\section{Remote phonons of a substrate with two TO modes: graphene on hexagonal BN}

An electron in graphene couples to the optical phonons of the substrate through the electric field that these phonons produce above the surface. When the substrate has two transverse optical (TO) modes, each mode takes a part of the step between the static and the high-frequency dielectric constant. This page shows what happens when the intermediate dielectric constant, which divides that step, is left out.

\subsection{Model and conventions}

SI units are used. The vacuum permittivity is $\epsilon_v$, and every $\kappa$ is a relative dielectric constant. The substrate fills $z<0$. A medium with frequency-independent constant $\kappa_e$ fills $z>0$, and the graphene plane lies in it at height $d$. Retardation, phonon damping and the polarisability of the graphene sheet are left out.

Hexagonal BN is represented by an isotropic model substrate with two TO modes. All its parameters are assumed: $\kappa_\infty=$ 4, intermediate constant $\kappa_i=$ 5, static constant $\kappa_0=$ 5.5, and TO energies $\hbar\omega_{T1}=$ 100 meV and $\hbar\omega_{T2}=$ 170 meV. The height $d=$ 0.35 nm and the Dirac velocity $v=$ 10⁶ m/s are assumed as well. The upper medium is vacuum, $\kappa_e=1$, and the temperature is $T=$ 300 K. The numbers below are results of this model.

The coupling $g_{\mathbf q j}$ is an energy, defined by
\begin{equation}
H_{\rm int}=\sum_{\mathbf q,j} g_{\mathbf q j}\,e^{i\mathbf q\cdot\mathbf r}
\left(b_{\mathbf q j}+b^\dagger_{-\mathbf q j}\right),
\end{equation}
where $\mathbf q$ is the in-plane wavevector, $j$ labels the surface mode, and $A$ will denote the area of the plane.

\subsection{Coupling from the surface response}

A charge in the plane produces a potential proportional to $e^{-q|z-d|}+R\,e^{-q(z+d)}$ above the surface. Continuity of the potential and of the normal displacement at $z=0$ gives $\kappa_e(1-R)=\kappa(1+R)$, hence $R=(\kappa_e-\kappa)/(\kappa_e+\kappa)$. The interaction of two electrons in the plane is therefore
\begin{equation}
W(q,\omega)=\frac{e^2}{2\epsilon_v q}\left[\frac{1}{\kappa_e}
+\left(\frac{2}{\kappa(\omega)+\kappa_e}-\frac{1}{\kappa_e}\right)e^{-2qd}\right].
\label{eq:W}
\end{equation}
Subtracting its value for clamped ions, $\kappa=\kappa_\infty$, leaves the lattice part
\begin{equation}
\Delta W=\frac{e^2e^{-2qd}}{\epsilon_v q}\left[\frac{1}{\kappa(\omega)+\kappa_e}
-\frac{1}{\kappa_\infty+\kappa_e}\right].
\label{eq:dW}
\end{equation}
The same quantity follows from the exchange of one phonon:
\begin{equation}
\Delta W=\sum_j A|g_{\mathbf q j}|^2\,\frac{2\omega_j}{\hbar(\omega^2-\omega_j^2)} .
\label{eq:exchange}
\end{equation}
The poles of the two expressions must agree. The surface modes thus obey $\kappa(\omega_j)+\kappa_e=0$, and equal residues at $\omega=\omega_j$ give
\begin{equation}
|g_{\mathbf q j}|^2=\frac{e^2\hbar\,e^{-2qd}}{\epsilon_v A q\,\kappa'(\omega_j)}
=\frac{e^2\hbar\omega_j}{2\epsilon_v A q}\,f_j\,e^{-2qd},
\qquad f_j=\frac{2}{\omega_j\,\kappa'(\omega_j)} ,
\label{eq:g}
\end{equation}
where $\kappa'=d\kappa/d\omega$. The dimensionless number $f_j$ is the strength of mode $j$.

For a substrate with a single TO mode,
$\kappa(\omega)=\kappa_\infty+(\kappa_0-\kappa_\infty)\omega_T^2/(\omega_T^2-\omega^2)$, and these conditions give
\begin{equation}
\omega_S=\omega_T\sqrt{\frac{\kappa_0+\kappa_e}{\kappa_\infty+\kappa_e}},\qquad
f=\frac{1}{\kappa_\infty+\kappa_e}-\frac{1}{\kappa_0+\kappa_e}.
\label{eq:single}
\end{equation}

\subsection{Two quantities to compare}

\paragraph{Relaxation energy.} A point charge held fixed in the plane displaces each phonon oscillator and lowers the energy by $|g_{\mathbf q j}|^2/\hbar\omega_j$. The sum over $\mathbf q$ becomes $A\int q\,dq/(2\pi)$, and $\int_0^\infty e^{-2qd}dq=1/(2d)$, so that
\begin{equation}
E_{\rm rel}=\sum_{\mathbf q,j}\frac{|g_{\mathbf q j}|^2}{\hbar\omega_j}
=\frac{e^2}{8\pi\epsilon_v d}\sum_j f_j .
\label{eq:rel}
\end{equation}

\paragraph{Absorption rate.} Take an electron at the Dirac point of one valley, with empty final states in the upper band of that valley. Absorbing a phonon takes it to energy $\hbar\omega_j$, which fixes $q=\omega_j/v$. The squared overlap of the initial spinor with the final one, averaged over the direction of $\mathbf q$, is $1/2$. Fermi's golden rule then gives
\begin{equation}
\Gamma=\sum_j\frac{e^2}{4\epsilon_v\hbar v}\,f_j\,\omega_j\,n_j\,e^{-2\omega_j d/v},
\qquad n_j=\frac{1}{e^{\hbar\omega_j/k_BT}-1}.
\label{eq:rate}
\end{equation}

\subsection{WRONG attempt: do not use these results}

The attempt treats the two TO modes one after the other. For each it writes
\begin{equation}
\kappa^{(j)}(\omega)=\kappa_\infty+(\kappa_0-\kappa_\infty)
\frac{\omega_{Tj}^2}{\omega_{Tj}^2-\omega^2},\qquad j=1,2
\quad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
It then inserts each function into the single-mode result, Eq.~(\ref{eq:single}), and obtains
\begin{equation}
\omega_j=\omega_{Tj}\sqrt{\frac{\kappa_0+\kappa_e}{\kappa_\infty+\kappa_e}},\qquad
f_1=f_2=\frac{1}{\kappa_\infty+\kappa_e}-\frac{1}{\kappa_0+\kappa_e}
\quad\mbox{(wrong)}.
\label{eq:wrongf}
\end{equation}
With the model parameters this puts the surface modes at 114 meV and 194 meV, each with strength 0.0462. Equations~(\ref{eq:rel}) and (\ref{eq:rate}) turn these values into a relaxation energy of 190 meV and an absorption rate of 0.641 ps$^{-1}$. Both answers are wrong.

\subsection{The symptom}

The relaxation energy can be found without any phonon. A fixed charge interacts with its own image, and half of the image term in Eq.~(\ref{eq:W}), integrated over $\mathbf q$, is its energy:
\begin{equation}
U(\kappa)=\frac{e^2}{16\pi\epsilon_v d}
\left(\frac{2}{\kappa+\kappa_e}-\frac{1}{\kappa_e}\right).
\end{equation}
With clamped ions the energy is $U(\kappa_\infty)$; after the lattice has relaxed it is $U(\kappa_0)$. The difference is
\begin{equation}
E_{\rm rel}=U(\kappa_\infty)-U(\kappa_0)=\frac{e^2}{8\pi\epsilon_v d}
\left[\frac{1}{\kappa_\infty+\kappa_e}-\frac{1}{\kappa_0+\kappa_e}\right].
\label{eq:image}
\end{equation}
This equals 94.9 meV in the model. The attempt has the same bracket once for each mode, and so it finds twice this energy.

The static interaction shows the same fault. With the strengths of the attempt, the factor $1/(\kappa+\kappa_e)$ at $\omega=0$ becomes $2/(\kappa_0+\kappa_e)-1/(\kappa_\infty+\kappa_e)$. That is the response of a substrate with static constant 8.29, whereas the model was given 5.5.

\subsection{The faulty line}

The error enters in Eq.~(\ref{eq:wrong}). Each of its two functions assigns the full step $\kappa_0-\kappa_\infty$ to a single TO mode, although the two modes share that step. The intermediate constant $\kappa_i$ says how: it is the static constant that the substrate would have if the lower oscillator were removed. The upper oscillator therefore contributes $\kappa_i-\kappa_\infty$, and the lower one contributes $\kappa_0-\kappa_i$. The algebra after Eq.~(\ref{eq:wrong}) follows correctly from the wrong premise.

\subsection{Mended derivation}

Both oscillators belong in one dielectric function:
\begin{equation}
\kappa(\omega)=\kappa_\infty
+(\kappa_i-\kappa_\infty)\frac{\omega_{T2}^2}{\omega_{T2}^2-\omega^2}
+(\kappa_0-\kappa_i)\frac{\omega_{T1}^2}{\omega_{T1}^2-\omega^2},
\label{eq:two}
\end{equation}
with $\omega_{T1}<\omega_{T2}$ and $\kappa_\infty<\kappa_i<\kappa_0$. At $\omega=0$ it gives $\kappa_0$, and for $\omega\to\infty$ it gives $\kappa_\infty$.

Let $a=\kappa_\infty+\kappa_e$, $b=\kappa_i+\kappa_e$, $c=\kappa_0+\kappa_e$, and $t_j=\omega_{Tj}^2$. Multiplying $\kappa+\kappa_e=0$ by $(t_1-X)(t_2-X)$, with $X=\omega^2$, yields
\begin{equation}
aX^2-BX+c\,t_1t_2=0,\qquad B=b\,t_2+(a+c-b)\,t_1 .
\end{equation}
Its roots are the squared surface frequencies:
\begin{equation}
\omega_{1,2}^2=X_{1,2}=\frac{B\mp\sqrt{B^2-4ac\,t_1t_2}}{2a}.
\label{eq:roots}
\end{equation}
Between its two poles $\kappa$ rises from $-\infty$ to $+\infty$, and above the upper pole it rises from $-\infty$ to $\kappa_\infty$. Hence $t_1<X_1<t_2<X_2$.

The surface response now factorises and can be split into partial fractions:
\begin{equation}
\frac{1}{\kappa+\kappa_e}=\frac{(t_1-X)(t_2-X)}{a(X_1-X)(X_2-X)}
=\frac1a-\sum_{j=1}^{2}f_j\,\frac{\omega_j^2}{\omega_j^2-\omega^2}.
\label{eq:pf}
\end{equation}
Comparing the residues gives the two strengths,
\begin{equation}
f_1=\frac{(X_1-t_1)(t_2-X_1)}{a\,X_1(X_2-X_1)},\qquad
f_2=\frac{(X_2-t_1)(X_2-t_2)}{a\,X_2(X_2-X_1)} .
\label{eq:f}
\end{equation}
Both are positive by the ordering of the roots. Inserting Eq.~(\ref{eq:pf}) into Eq.~(\ref{eq:dW}) and comparing with Eq.~(\ref{eq:exchange}) shows that these are the $f_j$ of Eq.~(\ref{eq:g}). The mended coupling is thus
\begin{equation}
|g_{\mathbf q j}|^2=\frac{e^2\hbar\omega_j}{2\epsilon_v A q}\,f_j\,e^{-2qd}
\quad\mbox{with Eqs.~(\ref{eq:roots}) and (\ref{eq:f})}.
\end{equation}

Setting $\omega=0$ in Eq.~(\ref{eq:pf}) gives the sum rule
\begin{equation}
f_1+f_2=\frac{1}{\kappa_\infty+\kappa_e}-\frac{1}{\kappa_0+\kappa_e}.
\label{eq:sum}
\end{equation}
With it, Eq.~(\ref{eq:rel}) reproduces the image result, Eq.~(\ref{eq:image}), and the symptom is gone.

\paragraph{Well-separated modes.} In the limit $\omega_{T1}/\omega_{T2}\to0$ the upper oscillator responds statically at the lower surface mode. The lower mode is then a single-mode problem whose high-frequency constant is $\kappa_i$. At the upper surface mode the lower oscillator no longer responds, and $\kappa_i$ takes the place of the static constant. Equation~(\ref{eq:single}) gives
\begin{equation}
f_1\to\frac{1}{\kappa_i+\kappa_e}-\frac{1}{\kappa_0+\kappa_e},\qquad
f_2\to\frac{1}{\kappa_\infty+\kappa_e}-\frac{1}{\kappa_i+\kappa_e},
\label{eq:sep}
\end{equation}
with $\omega_1\to\omega_{T1}\sqrt{c/b}$ and $\omega_2\to\omega_{T2}\sqrt{b/a}$. The intermediate constant cancels in the sum, so these strengths obey Eq.~(\ref{eq:sum}) too.

\subsection{Size of the error for the graphene model}

The last column of the table uses the limiting formulas, Eq.~(\ref{eq:sep}), at the assumed TO energies.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong attempt & Mended & Separated modes \\
\hline
$\hbar\omega_1$ (meV) & 114.0 & 103.7 & 104.1 \\
$\hbar\omega_2$ (meV) & 193.8 & 186.9 & 186.2 \\
$f_1$ & 0.0462 & 0.0106 & 0.0128 \\
$f_2$ & 0.0462 & 0.0356 & 0.0333 \\
$f_1+f_2$ & 0.0923 & 0.0462 & 0.0462 \\
$E_{\rm rel}$ (meV) & 190 & 94.9 & 94.9 \\
$\Gamma$ (ps$^{-1}$) & 0.641 & 0.230 & 0.266 \\
\hline
\end{tabular}
\end{center}

The error is unevenly divided between the modes. At equal $q$, the attempt overstates $|g_{\mathbf q j}|^2$ by a factor of 4.79 for the lower mode and 1.35 for the upper one. 

The plot below shows the mended strengths, Eq.~(\ref{eq:f}), against $\kappa_i$, with $\kappa_\infty=$ 4, $\kappa_0=$ 5.5, $\kappa_e=$ 1 and the TO energies 100 meV and 170 meV held fixed. As $\kappa_i$ rises, strength passes from the lower mode to the upper one, while the sum stays at 0.0462, the value that the attempt gives to each mode separately.

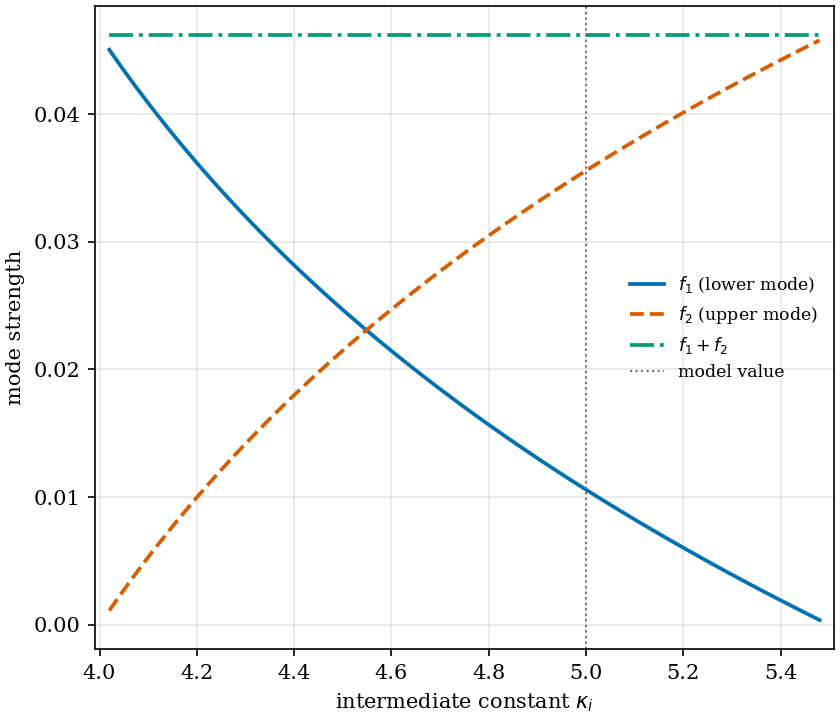

The relaxation energy depends on the sum of the strengths, and its error is a factor of 2 whatever the value of $\kappa_i$. The absorption rate weights each strength with the frequency, the phonon occupation and the decay factor. Its error is a factor of 2.78, which exceeds 2: at 300 K the lower mode supplies the larger part of the mended rate, 82.1 percent, and its strength is the more overstated. Dividing the attempt's rate by 2 would therefore not repair it.

To check a list of surface-mode strengths, add them and compare the total with Eq.~(\ref{eq:sum}). To check how the total is divided, use Eq.~(\ref{eq:f}), since the sum rule does not contain $\kappa_i$.